Electrons that move independently in a metal, their charge balanced by a uniform positive background and their escape barred by a potential step of height $V_0$, have a kinetic surface energy $\sigma_{step}$. It is the kinetic energy per area of one face in excess of that of the same number of electrons deep in the bulk. Panel (a) shows it for three electron densities $n$, with $V_0$ always above the Fermi energy $E_F$. The curves cross one another, and their order at the left edge is reversed at the right.

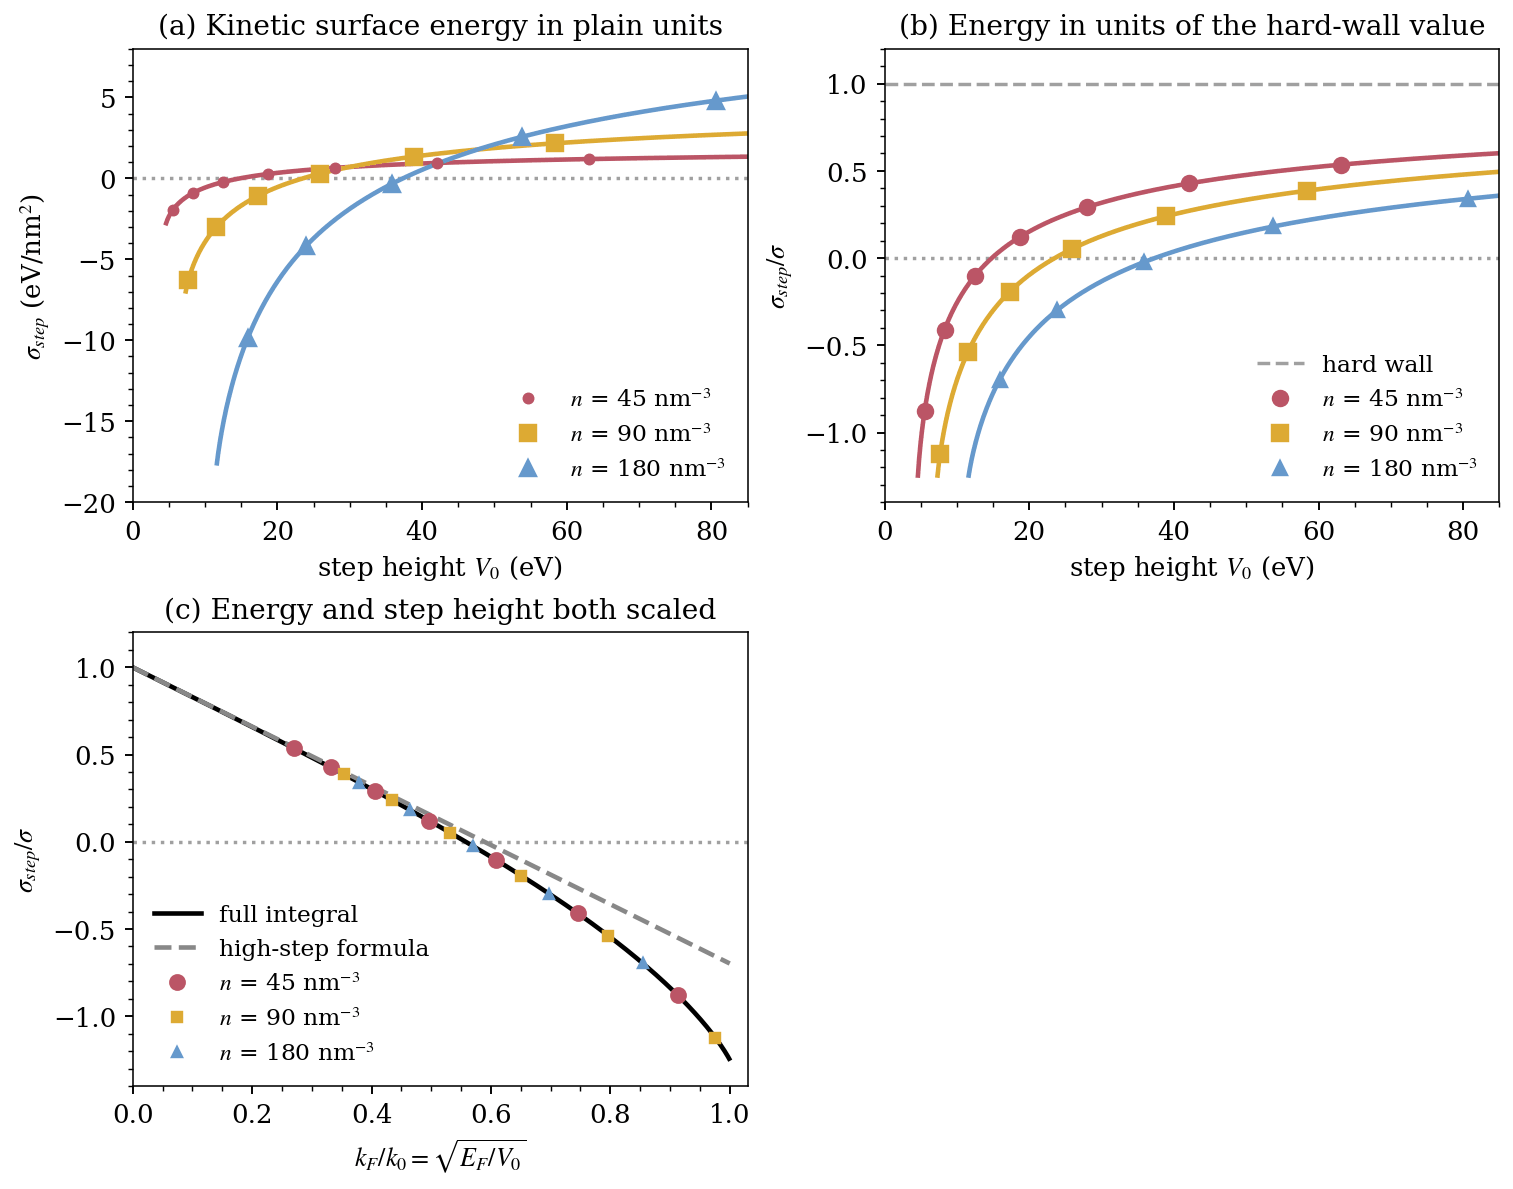

Only two lengths enter this problem: $1/k_F$, set by the density through $k_F=(3\pi^2n)^{1/3}$, and $1/k_0$, set by the step through $V_0=\hbar^2k_0^2/2m$. Dimensional analysis then requires

$$\sigma_{step}=\sigma\,R\!\left(\frac{k_F}{k_0}\right),\qquad \sigma=\frac{E_Fk_F^2}{80\pi},$$

where $\sigma$ is the value for an infinitely high wall and $R$ is one function for all densities.

Panel (b) removes the prefactor. The crossings vanish, and all three curves now start at the same height, each at its own $V_0=E_F$. What still separates them is a stretch of the horizontal axis, by $2^{2/3}\approx1.59$ for each doubling of $n$; compare the places where they pass through zero. Panel (c) removes the stretch as well, and every marker falls on the black curve. Since $R$ falls steadily, the denser metal always lies lower in (b). The crossings in (a) arise because its prefactor, which grows as $n^{4/3}$, is also larger.

The law can be used without evaluating $R$ again. Multiply $k_F$ by $\lambda$, and

$$n\to\lambda^3n,\qquad V_0\to\lambda^2V_0,\qquad \sigma_{step}\to\lambda^4\sigma_{step}$$

carries any point of panel (a) to a point for another metal.

Take $n=22.5$ nm⁻³, a density not drawn, with a step of 6 eV. This is one eighth of the blue density, so $\lambda=\tfrac12$, and the corresponding blue step is 24 eV. A triangle lies almost exactly there in panel (a): read its height and divide by 16.

Panel (c) offers an independent reading. With $E_F=11.6/4=2.9$ eV, the abscissa is $\sqrt{2.9/6}\approx0.70$. Multiply the height of the black curve there by $\sigma=14.1/16=0.88$ eV/nm². The two results should agree within your reading error. The zero of the same curve tells you how far this metal is from a change of sign: its step would have to rise to a little over 9 eV.

The collapse lasts only as long as no third length enters. Electrostatic and exchange-correlation energies, left out here, bring in the Bohr radius. The full surface energy of a metal therefore does not follow this one-variable law, and $\sigma_{step}$ alone is no estimate of it.